Student: My solution to the via-array problem is marked wrong, and I want to defend it. The square array has a pitch p = 50 nm, and one exposure can print vias whose centres are at least D = 90 nm apart. The questions are how many masks the array needs, and how far the pitch must be relaxed to save a mask.

Lecturer: It is wrong, and we shall find the line. First the conventions. The vias sit at the points (ip, jp), with i and j integers. Every site is occupied, and for now the array is unbounded. Each via goes whole onto one mask. Two vias on the same mask must have a centre distance of at least D, whatever the direction, and equality is allowed. Vias on different masks are unrestricted. By the same-mask distance of an assignment I mean the smallest distance between two vias that share a mask. Now read out your attempt.

The wrong attempt

Student: It has five lines.

(1) Share the vias equally among k masks. Each mask then carries one via per area kp².

(2) One via per area kp² means a same-mask distance of p√k. So k masks shrink the printable pitch from D to D/√k, for any k.

(3) The condition p√k ≥ D gives k ≥ (D/p)² = 3.24. The array needs four masks.

(4) Three masks give p√3 = 86.6 nm, which misses the limit by 3.4 nm.

(5) Three masks therefore suffice from a pitch of D/√3 = 51.96 nm upward, at a cost of 8.0 % more area per via. My answer is to redraw the array at 52 nm and print it with three masks.

The symptom

Lecturer: Show me two vias that are p√3 apart.

Student: Call a displacement (ap, bp) the step (a, b). Its length is p√(a² + b²), so I need a² + b² = 3. The squares that do not exceed 3 are 0 and 1, and two of them add up to 0, 1 or 2. There is no such pair.

Lecturer: That is the symptom. A same-mask distance is a distance between two vias, and the distances in this array begin p, p√2, 2p, p√5. Line (4) quotes a length that the array does not contain.

Student: That shows my figure is off, but it could be off in my favour. A good assignment might reach the next distance up, which is 2p.

Lecturer: Then test your final answer on four vias, the corners of one unit square, at your pitch of 52 nm. How far apart are they?

Student: Four pairs are sides, at 52 nm. Two pairs are diagonals, at 73.5 nm. All six pairs are closer than 90 nm.

Lecturer: And you have three masks for those four vias.

Student: So two of them share a mask and break the rule. But I tried no particular assignment. Couldn't an irregular one, with a very long period, get round that?

Lecturer: We assumed no period. However you distribute four vias among three masks, two land together. The same holds in every unit square, so each unit square of your redrawn array contains at least one forbidden pair.

The faulty line

Student: Then line (1) must fail as well, and that is just counting.

Lecturer: Line (1) stands. The fault is in line (2), which turns an area into a distance. An area is a base times a height, and you took the two to be equal. Try a three-mask assignment with equal shares: put the via (i, j) on mask number (i + 2j) mod 3, where mod 3 means the remainder 0, 1 or 2 after division by 3. Which steps stay on one mask?

Student: Those with a + 2b a multiple of 3. If a + 2b = 3m, then (a, b) = m(1, 1) + (m − b)(2, −1), so they are the integer combinations of (1, 1) and (2, −1). The cell spanned by these two has the area |1·(−1) − 1·2|p² = 3p², just as I said.

Lecturer: Now find its base and height.

Student: Along the direction (1, 1) the vias are p√2 apart. The height is then 3p²/(p√2) = 3p/√2. So each mask consists of diagonal rows, with the vias closer along a row than the rows are to each other.

Lecturer: And the geometric mean of p√2 and 3p/√2 is p√3. That is the length you computed. The rule tests the shortest distance, which here is p√2.

Student: But the square root works for two masks. A checkerboard gives p√2.

Lecturer: It works there because each colour of a checkerboard is again a square lattice, so base and height are equal. Suppose the vias of one mask form a square lattice with one side along the step (a, b). The other side is that step turned through a right angle, (−b, a), and the cell has the area (a² + b²)p². Conversely, any nonzero step generates such a lattice, and a² + b² shifted copies of it cover the array. So the array splits into k equal square lattices precisely when k is a sum of two integer squares. That includes 1, 2, 4 and 5, and it excludes 3.

Student: Then let me keep p√k as an upper bound. A square must be the best that a given area allows.

Lecturer: It fails as a bound too. Take the lattice generated by the steps (3, 2) and (0, 4). Its cell has the area 12p², so twelve shifted copies cover the array. Its general step is (3m, 2m + 4n), with m and n integers. For m = 0 and n ≠ 0 the squared length is at least 16p². For m = ±1 it is at least (9 + 4)p² = 13p². For larger |m| it is at least 36p². Twelve masks thus reach p√13, which exceeds p√12. Line (2) promises too much for three masks and too little for twelve.

The mended derivation

Student: If area doesn't decide it, what does?

Lecturer: Let d(k) be the largest same-mask distance that can be reached with at most k masks. We trap it from both sides. For the upper bound, find k + 1 vias no two of which are farther apart than some length L. Two of them must share a mask, so d(k) ≤ L for every assignment, regular or not. For the lower bound, write down an assignment and find its shortest same-mask step. Start with the clusters.

Student: Two neighbouring vias give d(1) ≤ p. The unit square has four vias within p√2 of one another, which defeats two masks and also three. So d(2) ≤ p√2 and d(3) ≤ p√2. For four masks I need five vias.

Lecturer: Take one via and its four nearest neighbours, in the shape of a cross.

Student: Centre to arm is p, adjacent arms are p√2 apart, and opposite arms are 2p apart. So d(4) ≤ 2p. For five masks I can take a block of two rows and three columns. It has six vias and its longest step is (2, 1), so d(5) ≤ p√5.

Lecturer: Now the assignments.

Student: One mask gives p. For two masks I use (i + j) mod 2. The steps of length p change the mask, and the next distance is p√2, so d(2) ≥ p√2. A third mask may be left empty, so d(3) ≥ p√2 too. For four masks I label each via by the pair (i mod 2, j mod 2). A step stays on one mask when a and b are both even, so d(4) ≥ 2p. But a cluster of five doesn't prove that five masks are enough. The choices made in overlapping crosses might clash.

Lecturer: That is why we need an assignment for the whole array. Use (i + 2j) mod 5. A step (a, b) changes the label by a + 2b, modulo 5, wherever it starts. Up to an overall sign, the nonzero steps shorter than p√5 are

(1, 0), (0, 1), (1, 1), (1, −1), (2, 0), (0, 2).

Student: For these, a + 2b is 1, 2, 3, −1, 2 and 4. None is a multiple of 5, so each changes the mask, and d(5) ≥ p√5. The upper and lower bounds meet in all five cases:

d(1) = p, d(2) = p√2, d(3) = p√2, d(4) = 2p, d(5) = p√5.

Lecturer: The minimum mask number N is the smallest k with d(k) ≥ D. Hence

N = 1 for D ≤ p,
N = 2 for p < D ≤ p√2,
N = 4 for p√2 < D ≤ 2p,
N = 5 for 2p < D ≤ p√5.

For D > p√5 the block of six vias demands at least six masks.

Student: The list skips 3. Are you claiming that a third mask is useless for any via layout?

Lecturer: The claim is for the full square array under our distance rule. There two masks suffice up to D = p√2, and beyond that the unit square demands four. Remove one corner of that square and keep the other three vias as the whole layout. For D > p√2 all three pairs conflict, and the minimum is three masks. So full occupation is a premise we used. Unboundedness can be dropped: each of our clusters fits into three rows and three columns, and an assignment stays valid when it is restricted to part of the array. The thresholds therefore hold for any full rectangular block of at least that size.

The size of the error

Student: At p = 50 nm we have D/p = 1.80, which lies between √2 and 2. So N = 4. My line (3) had the right number after all.

Lecturer: It had the right number from an invalid argument. Your rule takes the smallest integer that is at least (D/p)². For D ≤ p√5 it agrees with the list except in the interval p√2 < D ≤ p√3, where it gives three masks and the true number is four. With our D, that interval is the range of pitches from D/√3 = 51.96 nm up to, but not including, D/√2 = 63.64 nm. The original pitch lies below this range, so your count survived. Line (5) then moved the design into it.

Compare the true minimum N with your rule, (D/p)² rounded up, both plotted against the pitch with D held at 90 nm. The two staircases coincide over the range shown, except between the marked pitches D/√3 and D/√2. There yours has already stepped down to three masks, while the true count stays at four until it drops straight to two.

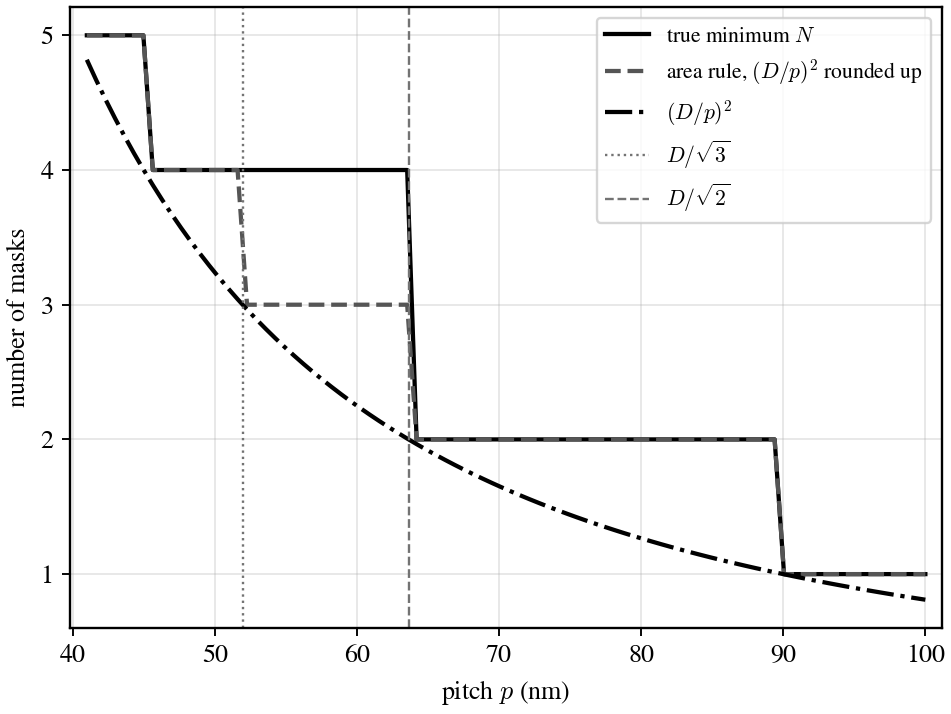

Student: So the wrong results are in lines (4) and (5). Setting mine against the mended ones, I get:

Best three-mask distance at the 50 nm pitch: 86.6 nm claimed, 70.7 nm true.

Shortfall against the 90 nm limit: 3.4 nm claimed, 19.3 nm true.

Smallest pitch printable with three masks: 51.96 nm claimed, 63.64 nm true.

Extra area per via needed to save a mask: 8.0 % claimed, 62.0 % true.

Lecturer: You overestimated the three-mask distance by the factor √(3/2), that is, by 22.5 %. You underestimated the required pitch by 11.7 nm, and the required area per via is 3/2 of what you claimed. At your pitch of 52 nm, the best three-mask assignment still misses the limit by 16.5 nm. Now give the mended answer.

Student: The array at 50 nm needs four masks. Assigning the vias by the parities of i and j gives a same-mask distance of 2p = 100 nm, which clears the limit by 10 nm. Four remains the minimum for pitches from D/2 = 45.0 nm up to D/√2 = 63.64 nm. At that last pitch the diagonal of the unit square reaches D, the checkerboard becomes legal, and the count drops from four straight to two.